\section*{Bloch identity and phonon expansion for a nickel powder}

I work with a harmonic crystal in thermal equilibrium at temperature $T$. Its modes $s$ have frequencies $\omega_s>0$, operators $a_s,a_s^\dagger$ with $[a_s,a_{s'}^\dagger]=\delta_{ss'}$, and occupations $n_s=1/(e^{\hbar\omega_s/kT}-1)$. Angle brackets are thermal averages. A positive $\hbar\omega$ is energy lost by the neutron, and $\hbar\mathbf Q$ is the momentum it gives to the crystal.

\subsection*{Problem 1: the average of one exponential}

Let $C=\sum_s(\alpha_s a_s+\beta_s a_s^\dagger)$ with complex numbers $\alpha_s,\beta_s$. Show that $\langle e^C\rangle=e^{\langle C^2\rangle/2}$.

\textbf{Solution.} I start with one mode and drop its index. For operators $A,B$ that both commute with $[A,B]$,
\begin{equation}
e^Ae^B=e^{A+B}e^{[A,B]/2}.
\label{eq:bch}
\end{equation}
With $A=\beta a^\dagger$ and $B=\alpha a$ the commutator is $-\alpha\beta$, so
\begin{equation}
e^{\alpha a+\beta a^\dagger}=e^{\alpha\beta/2}\,e^{\beta a^\dagger}e^{\alpha a}.
\end{equation}
A thermal average keeps the terms with equally many $a^\dagger$ and $a$. To evaluate them I set $z=e^{-\hbar\omega/kT}$, so that $n=z/(1-z)$, and find
\begin{equation}
\langle (a^\dagger)^k a^k\rangle=(1-z)\sum_{m\ge k}z^m\frac{m!}{(m-k)!}=k!\,n^k .
\end{equation}
The series then sums to an exponential:
\begin{equation}
\langle e^C\rangle=e^{\alpha\beta/2}\sum_{k\ge0}\frac{(\alpha\beta)^k}{(k!)^2}\,k!\,n^k
=e^{\alpha\beta(n+1/2)} .
\end{equation}
Since $\langle C^2\rangle=\alpha\beta\langle aa^\dagger+a^\dagger a\rangle=\alpha\beta(2n+1)$, the claim holds for one mode.

Different modes commute and are statistically independent, so the averages of their exponentials multiply. Each mode has zero mean, so their contributions to $\langle C^2\rangle$ add. The claim follows for the whole sum.

\subsection*{Problem 2: two exponentials at different times}

Let $\mathbf u$ and $\mathbf u'$ be the displacements of two atoms, which may coincide. With $2W=\langle(\mathbf Q\cdot\mathbf u)^2\rangle$ and $2W'=\langle(\mathbf Q\cdot\mathbf u')^2\rangle$, show that
\begin{equation}
\langle e^{-i\mathbf Q\cdot\mathbf u(0)}e^{i\mathbf Q\cdot\mathbf u'(t)}\rangle
=e^{-W-W'}\exp\langle \mathbf Q\cdot\mathbf u(0)\,\mathbf Q\cdot\mathbf u'(t)\rangle .
\label{eq:bloch}
\end{equation}

\textbf{Solution.} I put $A=-i\mathbf Q\cdot\mathbf u(0)$ and $B=i\mathbf Q\cdot\mathbf u'(t)$. Harmonic motion multiplies $a_s$ by $e^{-i\omega_st}$, so both operators stay linear in $a_s,a_s^\dagger$ and $[A,B]$ is a number. Equation~\eqref{eq:bch} and Problem 1 give
\begin{equation}
\langle e^Ae^B\rangle
=\exp\left\{\tfrac12\langle(A+B)^2\rangle+\tfrac12\langle AB-BA\rangle\right\}
=\exp\left\{\tfrac12\langle A^2\rangle+\tfrac12\langle B^2\rangle+\langle AB\rangle\right\}.
\end{equation}
The commutator turns the symmetric cross term into the ordered product $AB$.

Now $\langle A^2\rangle=-2W$. Equilibrium averages at a single time do not depend on that time, so $\langle B^2\rangle=-2W'$. In $\langle AB\rangle$ the factor $(-i)(i)$ equals 1. This is \eqref{eq:bloch}.

\subsection*{Problem 3: a cubic Bravais lattice}

Take $N$ atoms of mass $M$ on a cubic Bravais lattice. Let $g(\omega)$ be the density of modes with $\int_0^\infty g\,d\omega=1$ and $g\propto\omega^2$ at low frequency. Express the exponent of \eqref{eq:bloch} for a single atom through $g$.

\textbf{Solution.} In the limit of large $N$ I leave out the three uniform translations. For the atom at lattice vector $\mathbf l$, with unit polarization vectors $\mathbf e_s$ and wave vectors $\mathbf q_s$,
\begin{equation}
\mathbf u(t)=\sum_s\sqrt{\frac{\hbar}{2MN\omega_s}}
\left[\mathbf e_s a_s e^{i(\mathbf q_s\cdot\mathbf l-\omega_st)}+\mathrm{h.c.}\right].
\end{equation}
The phases with $\mathbf l$ cancel in the self correlation:
\begin{equation}
\langle\mathbf Q\cdot\mathbf u(0)\,\mathbf Q\cdot\mathbf u(t)\rangle
=\sum_s\frac{\hbar|\mathbf Q\cdot\mathbf e_s|^2}{2MN\omega_s}
\left[(n_s+1)e^{i\omega_st}+n_se^{-i\omega_st}\right].
\end{equation}
For any function $F(\omega)$, the tensor $\sum_sF(\omega_s)e_{s\alpha}^*e_{s\beta}$ is invariant under the cubic point group. It is therefore a multiple of the unit tensor, and its trace is $\sum_sF(\omega_s)$. With $3N$ modes,
\begin{equation}
\sum_s|\mathbf Q\cdot\mathbf e_s|^2F(\omega_s)=\frac{Q^2}{3}\sum_sF(\omega_s)
=NQ^2\int_0^\infty g(\omega)F(\omega)\,d\omega .
\end{equation}
At $t=0$ the bracket is $2n+1=\coth(\hbar\omega/2kT)$, hence
\begin{equation}
2W=\frac{\hbar Q^2\gamma_0}{2M},\qquad
\gamma_0=\int_0^\infty\frac{g(\omega)}{\omega}\coth\frac{\hbar\omega}{2kT}\,d\omega .
\label{eq:w}
\end{equation}
To combine creation and absorption I let $\omega$ run over both signs and define
\begin{equation}
T_1(\omega)=\frac{g(|\omega|)}{\gamma_0\,\omega\,(1-e^{-\hbar\omega/kT})} .
\label{eq:t1}
\end{equation}
For $\omega>0$ this is $g(n+1)/(\gamma_0\omega)$. For $\omega<0$ it is $gn/(\gamma_0|\omega|)$, with $g$ and $n$ taken at $|\omega|$. Therefore
\begin{equation}
\langle\mathbf Q\cdot\mathbf u(0)\,\mathbf Q\cdot\mathbf u(t)\rangle
=2W\int_{-\infty}^{\infty}T_1(\omega)e^{i\omega t}\,d\omega,\qquad
\int_{-\infty}^{\infty}T_1\,d\omega=1 .
\label{eq:corr}
\end{equation}
The direction of $\mathbf Q$ has dropped out, so averaging over the grains of a powder leaves this self correlation unchanged.

\subsection*{Problem 4: the phonon expansion}

Define the incoherent scattering function per atom and per unit angular frequency as
\begin{equation}
S_{\rm inc}(Q,\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}dt\,e^{-i\omega t}
\langle e^{-i\mathbf Q\cdot\mathbf u(0)}e^{i\mathbf Q\cdot\mathbf u(t)}\rangle .
\end{equation}
Expand it in phonon number and find its first moment.

\textbf{Solution.} For a single atom $W'=W$. I insert \eqref{eq:corr} into \eqref{eq:bloch} and expand the second exponential. The $n$th power of a Fourier integral is the Fourier integral of an $n$-fold convolution, so
\begin{equation}
S_{\rm inc}(Q,\omega)=e^{-2W}\sum_{n=0}^\infty\frac{(2W)^n}{n!}\,T_n(\omega),
\label{eq:exp}
\end{equation}
\begin{equation}
T_0=\delta(\omega),\qquad
T_n(\omega)=\int_{-\infty}^{\infty}T_1(\omega-\omega')\,T_{n-1}(\omega')\,d\omega' .
\end{equation}
Each $T_n$ has unit area. At fixed $Q$ the $n$-phonon term thus carries the Poisson weight $e^{-2W}(2W)^n/n!$, and the weights add up to 1.

For the first moment I note that
\begin{equation}
\int_{-\infty}^{\infty}\omega T_1\,d\omega
=\frac1{\gamma_0}\int_0^\infty g\,[(n+1)-n]\,d\omega=\frac1{\gamma_0}.
\end{equation}
Means add under convolution, so $T_n$ has mean $n/\gamma_0$. The mean phonon number in the Poisson distribution is $2W$, and
\begin{equation}
\int_{-\infty}^{\infty}\omega S_{\rm inc}\,d\omega=\frac{2W}{\gamma_0}=\frac{\hbar Q^2}{2M}.
\end{equation}
The mean energy transfer is the recoil energy of a free atom, independent of $g$ and $T$.

\subsection*{Problem 5: a Debye spectrum and a bound on the tail}

Take $g=3\omega^2/\omega_D^3$ below $\omega_D=k\Theta/\hbar$ and zero above. Write the one- and two-phonon functions in scaled form, and bound the sum of all higher terms.

\textbf{Solution.} I use $x=\omega/\omega_D$, $\tau=T/\Theta$, $\Gamma=\omega_D\gamma_0$ and $f_n(x)=\omega_DT_n(\omega)$. Equations \eqref{eq:w} and \eqref{eq:t1} become
\begin{equation}
\Gamma=3\int_0^1x\coth\frac{x}{2\tau}\,dx,\qquad
2W=\frac{\hbar^2Q^2}{2M}\,\frac{\Gamma}{k\Theta},
\label{eq:debye}
\end{equation}
\begin{equation}
f_1(x)=\frac{3x}{\Gamma(1-e^{-x/\tau})}
=\frac{3x}{2\Gamma}\left(1+\coth\frac{x}{2\tau}\right),\qquad |x|<1 ,
\end{equation}
and $f_1=0$ for $|x|>1$. Both factors of the convolution must lie in the band, so for $0\le x\le2$
\begin{equation}
f_2(x)=\int_{x-1}^{1}f_1(y)f_1(x-y)\,dy .
\end{equation}
For the higher terms I first locate the maximum of $f_1$. With $v=x/\tau$,
\begin{equation}
\frac{d}{dv}\,\frac{v}{1-e^{-v}}=\frac{e^{-v}(e^v-1-v)}{(1-e^{-v})^2}\ge0,
\end{equation}
so $f_1$ rises through the band and is bounded by its edge value $f_1(1)$, taken from below. Convolution with a density of unit area cannot exceed this bound, hence $f_n\le f_1(1)$ for every $n\ge1$.

Relative to the one-phonon term at the same $Q$ and $x$, with $0<x<1$, the two-phonon term is
\begin{equation}
\rho_2=W\,\frac{f_2(x)}{f_1(x)},
\label{eq:rho}
\end{equation}
and all terms with $n\ge3$ together are at most
\begin{equation}
b=\frac{f_1(1)}{f_1(x)}\,\frac{e^{2W}-1-2W-(2W)^2/2}{2W}.
\label{eq:b}
\end{equation}

\subsection*{Problem 6: nickel powder on the chopper spectrometer}

A nickel powder at 300~K is struck by neutrons of 120~meV. I look at an energy loss of 30~meV in detectors at scattering angles of 40 and 120 degrees. How much of the incoherent one-phonon signal is accompanied by multiphonon scattering?

\textbf{Solution.} I use $M=$ 58.693~amu and model the lattice by the Debye spectrum of Problem 5. Its cutoff comes from the compiled Debye temperature of fcc nickel, 450~K (listed by Wikipedia, temperature not stated). The results below belong to this model.

The cutoff energy is $k\Theta=$ 38.8~meV, so the chosen loss lies inside the one-phonon band at $x=$ 0.774. From \eqref{eq:debye} I get $\Gamma=$ 4.24, and the convolution gives $f_1(x)=$ 0.796 and $f_2(x)=$ 0.462.

With neutron mass $m_n$ and final energy $E_f=E_i-\hbar\omega$, momentum conservation at scattering angle $\phi$ gives
\begin{equation}
\frac{\hbar^2Q^2}{2m_n}=E_i+E_f-2\sqrt{E_iE_f}\cos\phi .
\end{equation}
I evaluate $Q$ at the actual energy loss, because a detector at fixed angle does not stay at fixed $Q$. The one-phonon part per unit energy is $S_1/\hbar=e^{-2W}\,2W f_1(x)/(k\Theta)$. Equations \eqref{eq:rho} and \eqref{eq:b} supply the last two rows.

\begin{center}
\begin{tabular}{lcc}
Scattering angle (degrees) & 40 & 120\\
$Q$ (1/\AA) & 4.95 & 12.3\\
$2W$ & 0.0955 & 0.591\\
$S_1/\hbar$ (1/eV) & 1.78 & 6.72\\
Two-phonon to one-phonon ratio $\rho_2$ & 0.0277 & 0.171\\
Bound $b$ on all higher orders & 0.00178 & 0.0775
\end{tabular}
\end{center}

The kinematic factor $k_f/k_i$ in the cross section, the ratio of final to initial neutron wave number, multiplies every phonon order alike at one detector and one energy loss. The ratios in the table therefore apply to the incoherent count rate as well.

The one-phonon share of this signal lies between $1/(1+\rho_2+b)$ and $1/(1+\rho_2)$. That is between 0.971 and 0.973 at the smaller angle, and between 0.801 and 0.854 at the larger one. Since $f_1$ and $f_2$ do not depend on $Q$, $\rho_2$ grows as $Q^2$, here by a factor of 6.18.

At a loss of 50~meV the situation changes. This energy lies between $k\Theta$ and $2k\Theta$, so the one-phonon term of the model vanishes and the expansion begins with two phonons. To extract $g(\omega)$ from the band below $k\Theta$, I subtract the terms with $n\ge2$ at the $Q$ of each detector and energy loss, and then invert \eqref{eq:t1}.

Where in the spectrum does two-phonon scattering take over from the one-phonon signal? The plot shows both terms of $S_{\rm inc}/\hbar$ against energy loss for the detector at 120 degrees, with $E_i=$ 120 meV, $T=$ 300 K and $Q$ following the energy loss. The one-phonon term is the larger one up to the cutoff $k\Theta$, where it drops to zero, while the two-phonon term continues through the cutoff and falls off towards $2k\Theta$.

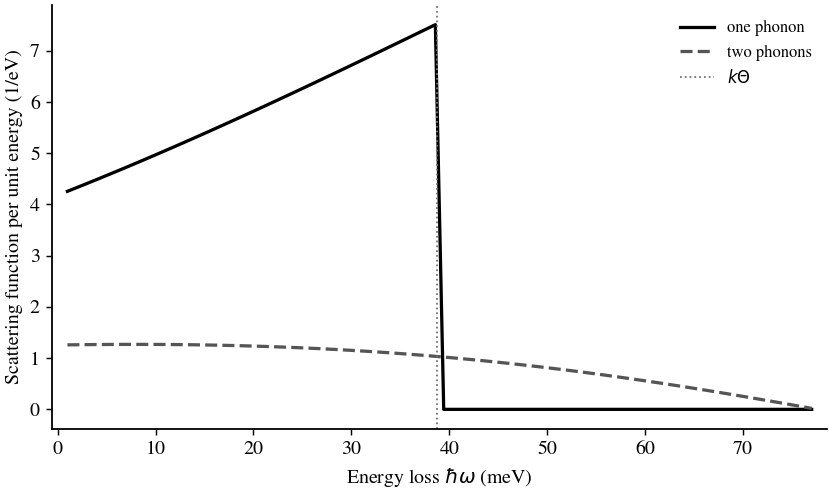

